Time-integrated interstitial exposure in a silicon-on-insulator film

A dose of self-interstitials is released inside a silicon film during a post-implant anneal and is absorbed at the top surface and at the buried oxide (BOX). This page derives the time integral of the excess interstitial concentration at each depth, called the exposure, and from it the extra time-integrated diffusivity of a dopant.

1. Premises and conventions

The film is laterally uniform and occupies 0 ≤ x ≤ L. The depth x runs from the top surface at x = 0 to the BOX at x = L. Fluxes count as positive toward the BOX.

P1. The temperature is constant, and the interstitial diffusivity D_I and equilibrium concentration C_eq are independent of depth and time. C_I(x,t) denotes the excess over equilibrium, so the total concentration is C_eq + C_I. The flux obeys Fick's law, J = −D_I ∂C_I/∂x.

P2. Released interstitials are neither trapped nor annihilated inside the film.

P3. The excess is zero at t = 0. Interstitials are released in the plane x = R, with 0 < R < L, at a bounded rate s(t) ≥ 0 per unit area. The release ends at a finite time t_r, and the released dose is Q = ∫ s(t) dt.

P4. Each interface removes interstitials at a net rate per unit area equal to the local excess times a constant, positive recombination velocity: k_s at the top surface and k_b at the BOX.

P5. A dilute dopant has the equilibrium diffusivity D_A0. A fraction f of it is carried by interstitials and scales with their total concentration. The remainder keeps its equilibrium value.

The exposure is defined as

Φ(x) = ∫₀^∞ C_I(x,t) dt,

and has the unit of concentration times time.

2. The transport problem

Conservation of interstitials, with P1 to P3, gives

∂C_I/∂t = D_I ∂²C_I/∂x² + s(t) δ(x − R).   (1)

At the top surface the outward flux is −J, and at the BOX it is +J. P4 therefore reads D_I ∂C_I/∂x = k_s C_I at x = 0 and −D_I ∂C_I/∂x = k_b C_I at x = L. With the recombination lengths

a = D_I/k_s,   b = D_I/k_b,

these conditions become

C_I = a ∂C_I/∂x at x = 0,   C_I = −b ∂C_I/∂x at x = L.   (2)

We call an interface strong when its recombination length is small compared with L.

3. The time integral exists

After t_r the source is off. By the Sturm–Liouville theorem, the operator −D_I d²/dx² on a finite interval with the conditions (2) has a complete set of eigenfunctions u_n with real, discrete eigenvalues λ₁ < λ₂ < … Hence, for t ≥ t_r,

C_I(x,t) = Σ c_n u_n(x) exp[−λ_n (t − t_r)],

where the c_n expand the profile at t_r. Multiply −D_I u_n″ = λ_n u_n by u_n, integrate by parts across the film and insert (2):

λ_n ∫ u_n² dx = D_I ∫ (u_n′)² dx + k_s u_n(0)² + k_b u_n(L)².

For the right side to vanish, u_n would have to be constant and zero at the interfaces, hence zero throughout. So every λ_n is positive.

To find the slowest rate, write u = sin(μx + φ), for which λ = D_I μ². The top condition gives tan φ = aμ, and the BOX condition gives tan(μL + φ) = −bμ. Together they require

μ_n L + arctan(aμ_n) + arctan(bμ_n) = nπ,   n = 1, 2, …   (3)

After the release, the excess decays at least as fast as exp(−λ₁t), with λ₁ = D_I μ₁². During the release it is finite, because s is bounded and the peak left by a planar pulse varies at short times as the inverse square root of the elapsed time, which is integrable. Thus Φ is finite and C_I tends to zero at long times.

4. Integrating over time

Integrate (1) from t = 0 to infinity. The left side gives C_I(x,∞) − C_I(x,0), which is zero by section 3 and P3. On the right, D_I is constant, so the time integral passes through the depth derivatives, and s(t) integrates to Q:

−D_I Φ″(x) = Q δ(x − R).   (4)

Because a and b are constant, integrating (2) over time gives

Φ(0) = a Φ′(0),   Φ(L) = −b Φ′(L).   (5)

The release rate enters (4) and (5) through its integral Q. A short burst and a slow release of the same dose at the same depth therefore give the same exposure.

5. Solving for the exposure

On either side of R, equation (4) says Φ″ = 0, so Φ is a straight line. The lines that satisfy (5) are

Φ = A (a + x) for x < R,
Φ = B (L + b − x) for x > R.

Extended beyond the film, they reach zero a distance a above the top surface and a distance b below the BOX interface. Define the distances from the release plane to these two points, and their sum:

p = a + R,   q = L + b − R,   W = p + q = L + a + b.

Two conditions fix A and B. First, Φ is continuous at R, since a jump would put the derivative of a delta function into Φ″, and (4) contains none. This gives

A p = B q.

Second, integrating (4) across R shows that the slope changes by −Q/D_I. The slope is A on one side and −B on the other, so

A + B = Q/D_I.

Substituting B = A p/q gives A (p + q)/q = Q/D_I, and therefore

A = Q q/(D_I W),   B = Q p/(D_I W).

Let x_min be the smaller and x_max the larger of x and R. Both branches then take one form, which is the result:

Φ(x) = ∫₀^∞ C_I(x,t) dt = Q (a + x_min)(L + b − x_max)/[D_I (L + a + b)].   (6)

It holds under P1 to P4, for an anneal continued until the excess has decayed.

6. Consequences

Peak. Φ rises linearly up to R and falls linearly beyond it, so its maximum is

Φ(R) = Q p q/(D_I W) ≤ Q W/(4D_I).   (7)

The inequality follows from W²/4 − pq = (p − q)²/4 ≥ 0.

Division of the dose. By P4 the top surface absorbs k_s Φ(0) per unit area in total, and the BOX absorbs k_b Φ(L). With k_s a = k_b b = D_I, equation (6) gives

Q_s = Q q/W,   Q_b = Q p/W.   (8)

These add up to Q, as conservation requires.

Film average. Each interstitial contributes to ∫ C_I dx for as long as it stays in the film, so the mean residence time is τ = (1/Q) ∫ Φ dx. Integrating the two branches gives

τ = [q R (R + 2a) + p (L − R)(L − R + 2b)]/(2D_I W)
  = [L (L + 2b) p/W − R²]/(2D_I).   (9)

The exposure averaged over the film is Φ_av = Qτ/L.

Interface strength. Differentiating (6) gives

∂Φ/∂a = Q (L + b − x_min)(L + b − x_max)/(D_I W²),
∂Φ/∂b = Q (a + x_min)(a + x_max)/(D_I W²).

Both are positive, so strengthening either interface lowers the exposure at every depth. The lower limit is that of perfect sinks, a → 0 and b → 0:

Φ_perfect = Q x_min (L − x_max)/(D_I L),   τ_perfect = R (L − R)/(2D_I).   (10)

For a BOX that absorbs nothing, b → ∞, the limits are

Φ_inert = Q (a + x_min)/D_I,   τ_inert = [2L (a + R) − R²]/(2D_I).   (11)

The same Φ_inert follows from (6) for L → ∞ at fixed x, R, a and b. Relative to either an inert BOX or an infinitely thick film, the BOX sink thus multiplies the exposure by

Φ/Φ_inert = (L + b − x_max)/W.   (12)

7. Extra dopant diffusion

By P5 the dopant diffusivity is

D_A = D_A0 [(1 − f) + f (C_eq + C_I)/C_eq] = D_A0 + f D_A0 C_I/C_eq.

Subtract the equilibrium part and integrate over time. The extra time-integrated diffusivity at depth x is

Θ(x) = ∫₀^∞ (D_A − D_A0) dt = f D_A0 Φ(x)/C_eq.   (13)

This result rests on P1 to P5. We express it as a length through the definition ℓ = √(2Θ).

8. Illustration: a fully depleted film with two strong interfaces

Take a model film of thickness L = 10 nm. All the following parameters are assumed, and the results belong to this model:

Release: Q = 10¹³ cm⁻² at R = 4 nm
Interstitials: D_I = 10⁻⁷ cm²/s and C_eq = 10¹² cm⁻³
Interfaces: k_s = 2 cm/s and k_b = 1 cm/s
Dopant: D_A0 = 10⁻¹⁵ cm²/s and f = 0.8

The recombination lengths are a = 0.50 nm and b = 1.0 nm, both small compared with L, and W = 11.5 nm. Equation (3) gives a slowest decay time 1/λ₁ = 1.33 × 10⁻⁶ s, and (9) gives a mean residence time τ = 1.55 × 10⁻⁶ s. Equations (6), (12) and (13) give the depth dependence:

x (nm) | Φ (s/cm³) | Φ/Φ_inert | Θ (nm²)
0 | 3.04 × 10¹² | 0.609 | 0.243
2 | 1.52 × 10¹³ | 0.609 | 1.22
4 | 2.74 × 10¹³ | 0.609 | 2.19
7 | 1.57 × 10¹³ | 0.348 | 1.25
10 | 3.91 × 10¹² | 0.0870 | 0.313

The peak at the release plane lies below the bound of 2.88 × 10¹³ s/cm³ from (7) and corresponds to ℓ = 2.09 nm. By (8), the top surface absorbs 60.9 % of the dose and the BOX absorbs 39.1 %.

The film average is Φ_av = 1.55 × 10¹³ s/cm³. This is 1.29 times the perfect-sink value from (10) and 0.418 times the inert-BOX value from (11). In this model the absorbing BOX therefore removes more than half of the film-averaged extra dopant diffusion, lowering the average of Θ from 2.96 nm² to 1.24 nm².

The exposure across the model film forms a triangle that peaks at the release plane and lies a little above the perfect-sink limit (10), whereas with an inert BOX, (11), it rises more steeply and stays at 4.50 × 10¹³ s/cm³ beyond R. All three profiles are plotted against x/L for L = 10 nm, R = 4 nm and the same Q and D_I, with a = 0.50 nm in (6) and (11) and b = 1.0 nm in (6). The absorbing BOX lowers the exposure at every depth, and most strongly next to the BOX itself.

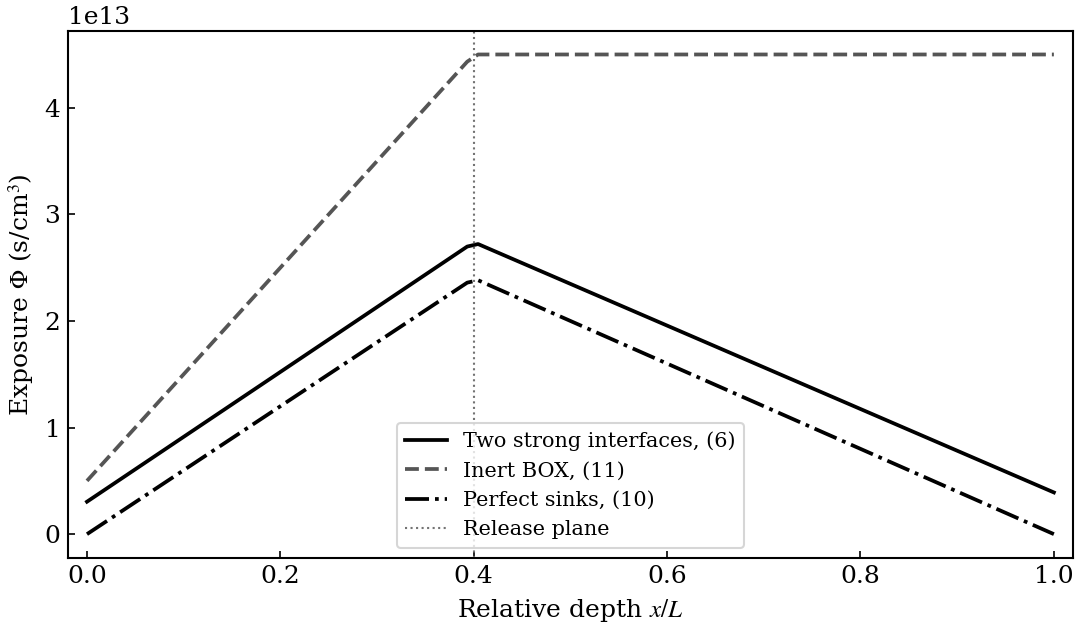

